Q: Where exactly does the self-consistent Born approximation fail for the Holstein polaron, and is there a closed form that shows it?

I have one electron on a square lattice, coupled to a dispersionless phonon on each site, at zero temperature. I compute the self-energy from Σ(ω) = g² G_loc(ω − Ω) and iterate to self-consistency. Which spectral moment is the first to come out wrong? Can the poles be written in closed form when the hopping is switched off, and how do they compare with the polaron energy −g²/Ω? Does the energy still come out wrong with hopping, say at λ = 1.5?

A: The first wrong moment is the fourth: its g⁴ term is 2g⁴ instead of 3g⁴. Without hopping, the poles are the solutions E of J_ν(2g/Ω) = 0 with ν = −1 − E/Ω. The lowest one goes as −2g at large g, while the true energy is −g²/Ω. With hopping, the energy at λ = 1.5 lies above a variational upper bound on the true one for the phonon energy chosen in section 7. The derivation follows.

1. PREMISES AND CONVENTIONS

I set ħ = 1, measure energies from the band centre and drop the phonon zero-point energy. The Hamiltonian is

H = T + Ω Σ_i b_i†b_i + g Σ_i n_i (b_i + b_i†),   with t, g, Ω > 0.

T moves the electron between nearest neighbours with amplitude −t. Its band energy is ε_k = −2t(cos k_x + cos k_y), which runs from −4t to 4t. The number of sites N goes to infinity. The dimensionless coupling is λ = g²/(4tΩ).

Let |k⟩ be the state with one electron of momentum k and no phonons. The propagator and its moments are

G(k,ω) = ⟨k| (ω − H)⁻¹ |k⟩,   M_n(k) = ⟨k| Hⁿ |k⟩.

M_n is the coefficient of 1/ωⁿ⁺¹ in the expansion of G at large imaginary ω.

To get the approximation, apply the coupling once to |k⟩. This gives g|φ⟩, where

|φ⟩ = N^(−1/2) Σ_i exp(ik·R_i) c_i†b_i†|vac⟩

is normalised. In momentum space |φ⟩ is an equal-weight sum of states with a phonon q and an electron k − q. The second-order self-energy is therefore

(g²/N) Σ_q 1/(ω − Ω − ε_(k−q)).

The sum over q runs over the whole band, so the result does not depend on k. The self-consistent Born approximation (SCBA) replaces the free propagator in this expression by the full one:

Σ(ω) = g² G_loc(ω − Ω),   G_loc(ω) = (1/N) Σ_k 1/(ω − ε_k − Σ(ω)).

I take the solution with Σ → 0 for ω → −∞ and for large imaginary ω.

It helps to define F(z) = (1/N) Σ_k 1/(z − ε_k) and z(ω) = ω − Σ(ω). Then G_loc(ω) = F(z(ω)), and the whole scheme is the recursion

Σ(ω) = g² F(z(ω − Ω)).   (1)

2. THE TRUE FOURTH MOMENT

Write ε for ε_k. One application of H gives

H|k⟩ = ε|k⟩ + g|φ⟩.

For the next one, use (b + b†)b†|0⟩ = |0⟩ + √2 |2⟩ on the electron's site. Let |φ₂⟩ be the normalised state like |φ⟩ but with two phonons on that site. Then

H|φ⟩ = T|φ⟩ + Ω|φ⟩ + g|k⟩ + √2 g|φ₂⟩.

Combining the two lines,

H²|k⟩ = (ε² + g²)|k⟩ + g(ε + Ω)|φ⟩ + g T|φ⟩ + √2 g²|φ₂⟩.

The four vectors are mutually orthogonal. In particular, T|φ⟩ has its phonon on a site the electron has just left, so it is orthogonal to |φ⟩. Each electron position has four neighbours, and the resulting states are all distinct, so T|φ⟩ has squared norm 4t². Since H is Hermitian, M₄ is the squared norm of H²|k⟩:

M₄ = (ε² + g²)² + g²(ε + Ω)² + 4t²g² + 2g⁴
   = ε⁴ + 3ε²g² + 2εg²Ω + g²Ω² + 4t²g² + 3g⁴.   (2)

The lower moments follow from the same vectors:

M₀ = 1,   M₁ = ε,   M₂ = ε² + g²,   M₃ = ε³ + 2εg² + g²Ω.

3. THE SCBA FOURTH MOMENT

The band average of ε is zero and that of ε² is 4t². To leading order Σ(ω) = g²/ω, so

G_loc(ω) = 1/ω + (4t² + g²)/ω³ + …

Insert this at the shifted frequency ω − Ω and expand in 1/ω:

Σ(ω) = g²/ω + g²Ω/ω² + g²(Ω² + 4t² + g²)/ω³ + …

Now expand the propagator itself:

G(k,ω) = 1/ω + (ε + Σ)/ω² + (ε + Σ)²/ω³ + (ε + Σ)³/ω⁴ + (ε + Σ)⁴/ω⁵ + …

The coefficient of 1/ω⁵ collects four contributions:

– from (ε + Σ)/ω²:  g²(Ω² + 4t² + g²)
– from (ε + Σ)²/ω³:  2εg²Ω + g⁴
– from (ε + Σ)³/ω⁴:  3ε²g²
– from (ε + Σ)⁴/ω⁵:  ε⁴

Their sum is

M₄(SCBA) = ε⁴ + 3ε²g² + 2εg²Ω + g²Ω² + 4t²g² + 2g⁴.   (3)

The coefficients of 1/ω to 1/ω⁴ reproduce M₀ to M₃ of section 2. The fourth moment is thus the first to differ, and it is too small by g⁴ for every k, t and Ω.

The missing piece can be located on a single site. In the true problem, the path 0 → 1 → 0 → 1 → 0 in phonon number contributes g⁴, and the path 0 → 1 → 2 → 1 → 0 contributes g·√2g·√2g·g = 2g⁴. In diagrams, the factor 2 in the second path counts the two orders in which two emitted phonons can be reabsorbed. One order gives nested phonon lines and the other gives crossed lines. Recursion (1) generates the nested one and omits the crossed one.

4. CLOSED FORM WITHOUT HOPPING

At t = 0 we have F(z) = 1/z, and the recursion becomes G(ω) = 1/(ω − g²G(ω − Ω)). Written out, it is the continued fraction

G(ω) = 1/(ω − g²/(ω − Ω − g²/(ω − 2·Ω − …))).   (4)

Eliminating the levels of a tridiagonal matrix one after another, from the far end, gives this same fraction. Hence G(ω) = ⟨0|(ω − h)⁻¹|0⟩, where h has diagonal elements nΩ (n = 0, 1, 2, …) and every neighbouring off-diagonal element equal to g. The true single-site Hamiltonian has the same diagonal, but its off-diagonal elements are g√(n+1). SCBA has replaced the growing oscillator matrix elements by constant ones.

To solve the constant ladder, set x = 2g/Ω and use the Bessel recurrence

J_(μ−1)(x) + J_(μ+1)(x) = (2μ/x) J_μ(x).

Try ψ_n = (−1)ⁿ J_(n−ω/Ω)(x). With μ = n − ω/Ω and 2μ/x = (nΩ − ω)/g, the recurrence gives

g(ψ_(n+1) + ψ_(n−1)) = −(nΩ − ω)ψ_n,

which is the same as

ωψ_n = nΩψ_n + g(ψ_(n+1) + ψ_(n−1)).

At fixed x, J_μ(x) falls off faster than exponentially as μ → ∞, so ψ is normalisable.

The resolvent needs a normalisable vector χ with (ω − h)χ = |0⟩. Put χ_n = Cψ_n. The rows n ≥ 1 are satisfied already. The row n = 0 reads C(ωψ₀ − gψ₁) = 1. By the recurrence at n = 0 the bracket equals gψ_(−1), so C = 1/(gψ_(−1)). Since G = χ₀ and ψ_(−1) = −J_(−1−ω/Ω)(x),

G(ω) = − J_(−ω/Ω)(2g/Ω) / [ g J_(−1−ω/Ω)(2g/Ω) ].   (5)

The numerator and the denominator cannot vanish together, because the recurrence would then make every ψ_n zero. The poles E are therefore given by

J_(−1−E/Ω)(2g/Ω) = 0.   (6)

5. WEAK AND STRONG COUPLING WITHOUT HOPPING

The true energy follows from completing the square on the occupied site:

Ωb†b + g(b + b†) = Ω(b† + g/Ω)(b + g/Ω) − g²/Ω.

The shifted operators obey the same commutation rule as b and b†, so the ground-state energy is −g²/Ω for every g.

Weak coupling. The lowest pole of (4) satisfies E = g²/(E − Ω − g²/(E − 2·Ω − …)). Putting E = −g²/Ω on the right turns the denominator into −Ω − g²/(2·Ω) to order g². Hence

E(SCBA) = −g²/Ω + g⁴/(2·Ω³) + O(g⁶/Ω⁵).

The order g² is right. The first error appears at order g⁴, and it puts the energy too high.

Strong coupling. Let ν = −1 − E/Ω, so that the lowest E belongs to the largest ν with J_ν(x) = 0. The first positive zero of J_ν increases with ν for ν ≥ 0. For this largest ν, then, x is the first zero. The known expansion of that zero for large ν is

x = ν + a₁(ν/2)^(1/3) + O(ν^(−1/3)),

where −a₁ is the first zero of the Airy function Ai, with a₁ = 2.338. Replacing ν by x inside the cube root changes the right-hand side by a term of order x^(−1/3), so

ν = x − a₁(x/2)^(1/3) + O(x^(−1/3)).

With x = 2g/Ω and E = −Ω(1 + ν),

E(SCBA) = −2g + a₁(gΩ²)^(1/3) − Ω + O(Ω(Ω/g)^(1/3)).   (7)

The SCBA binding energy grows linearly in g, while the true one grows as g²/Ω. Their ratio tends to zero as g/Ω → ∞.

The plot below shows the lowest SCBA pole from (6) and the true energy −g²/Ω against g/Ω, both without hopping (t = 0) and in units of Ω. The two curves merge at weak coupling, and the SCBA energy rises further and further above the true one as g/Ω grows.

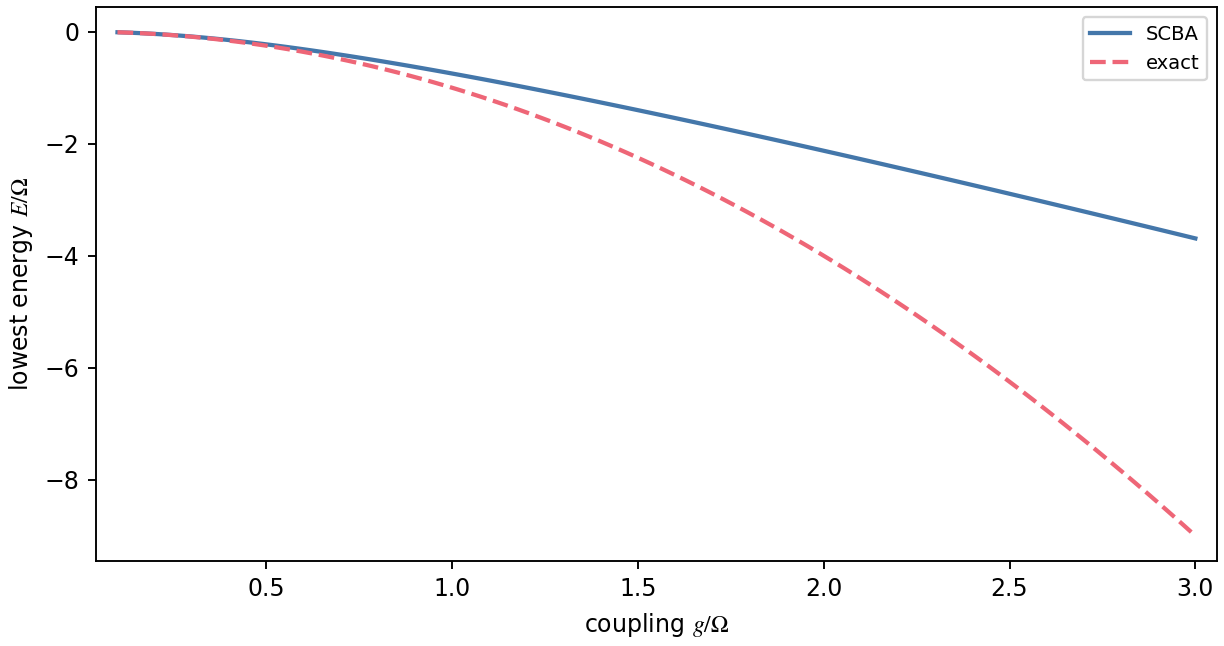

6. WHAT SURVIVES WITH HOPPING

Two bounds carry the argument over to the lattice.

Bound on the true energy. Take the trial state

N^(−1/2) Σ_i c_i† |coherent state with amplitude −g/Ω on site i, no phonons elsewhere⟩.

It is normalised, and by the completed square its on-site energy is −g²/Ω. A hop connects phonon states that are displaced on different sites. Each of the two sites involved contributes an overlap exp(−g²/(2·Ω²)). With four neighbours,

E(true) ≤ −g²/Ω − 4t exp(−g²/Ω²).   (8)

Bound on the SCBA energy. Let ω ≤ −4t − 2g. I show that |Σ(ω)| ≤ g.

Going down in steps of Ω from ω, one reaches a frequency with |Σ| ≤ g, because Σ → 0 there. Now go back up one step at a time. If |Σ(ω − Ω)| ≤ g, then

z(ω − Ω) ≤ ω − Ω + g < −4t − g.

Each denominator z − ε_k in F is then below −g, so F is negative with |F| < 1/g. By (1), −g < Σ(ω) < 0, which completes the step.

It follows that z(ω) = ω − Σ(ω) < −4t for all ω ≤ −4t − 2g. Since G(k,ω) = 1/(z(ω) − ε_k), there is no pole in that range:

E(SCBA) > −4t − 2g.   (9)

Comparing (8) with (9), the SCBA energy is certainly too high whenever g²/Ω ≥ 4t + 2g. At fixed t and Ω, this holds for all sufficiently large g. When the condition is not met, this criterion does not decide, and I compute the SCBA energy, as in the illustration below.

7. ILLUSTRATION: SQUARE LATTICE AT λ = 1.5

The coupling λ fixes g²/Ω but not Ω itself. I assume a model phonon energy Ω = 1 t, which gives g = 2.45 t. Here g²/Ω = 6.00 t, which is smaller than 4t + 2g = 8.90 t. The simple criterion does not decide the matter, so I compute the root.

First, F in closed form. Put k_x = p + q and k_y = p − q, which gives ε = −4t cos p cos q with p and q independent and uniformly distributed. The average of cos²ⁿ is C(2n,n)/4ⁿ, so the band average of ε²ⁿ is C(2n,n)² t²ⁿ. The odd averages vanish. For z < −4t, summing the geometric expansion of 1/(z − ε) gives

F(z) = (1/z) Σ_n C(2n,n)² (t/z)²ⁿ = (2/(πz)) K(m),   m = 16t²/z²,

where K(m) is the complete elliptic integral of the first kind with parameter m, the square of the modulus.

The lowest pole is at k = 0, where z(E) reaches the band bottom:

E − Σ(E) = −4t.

I evaluate (1) downwards through six steps and then close it. At the frequency six steps below E, the result of section 6 applies and places Σ between −g and 0. These two values serve as two closures.

They bracket the answer. Below the band, F′(z) is minus the average of 1/(z − ε)², which is negative. A larger Σ(ω − Ω) lowers z(ω − Ω), and this raises Σ(ω). The order of the two closures is thus preserved at every step, with the SCBA self-energy between them. For each closure z also increases with ω, because F′ < 0 makes −g²F(z(ω − Ω)) an increasing function of ω. The inner values of z stay below −4t throughout the search interval from −6t to −5t.

The roots are

closure Σ = 0:   E = −5.3678 t
closure Σ = −g:   E = −5.3678 t

They differ by 8.2 × 10⁻⁶ t, and the SCBA energy lies between them. The variational bound (8) gives

E(true) ≤ −6.0099 t.

The SCBA ground state therefore lies at least 0.642 t above the true one in this model.

The same parameters show the moment error. At k = 0, where ε = −4t, equation (2) gives M₄ = 634 t⁴ and equation (3) gives 598 t⁴. The difference is g⁴ = 36.0 t⁴.

If the hopping is removed while g and Ω keep their values, equation (6) puts the lowest SCBA pole at −2.81 t, where t now serves as the unit of energy. The true energy is −g²/Ω = −6.00 t.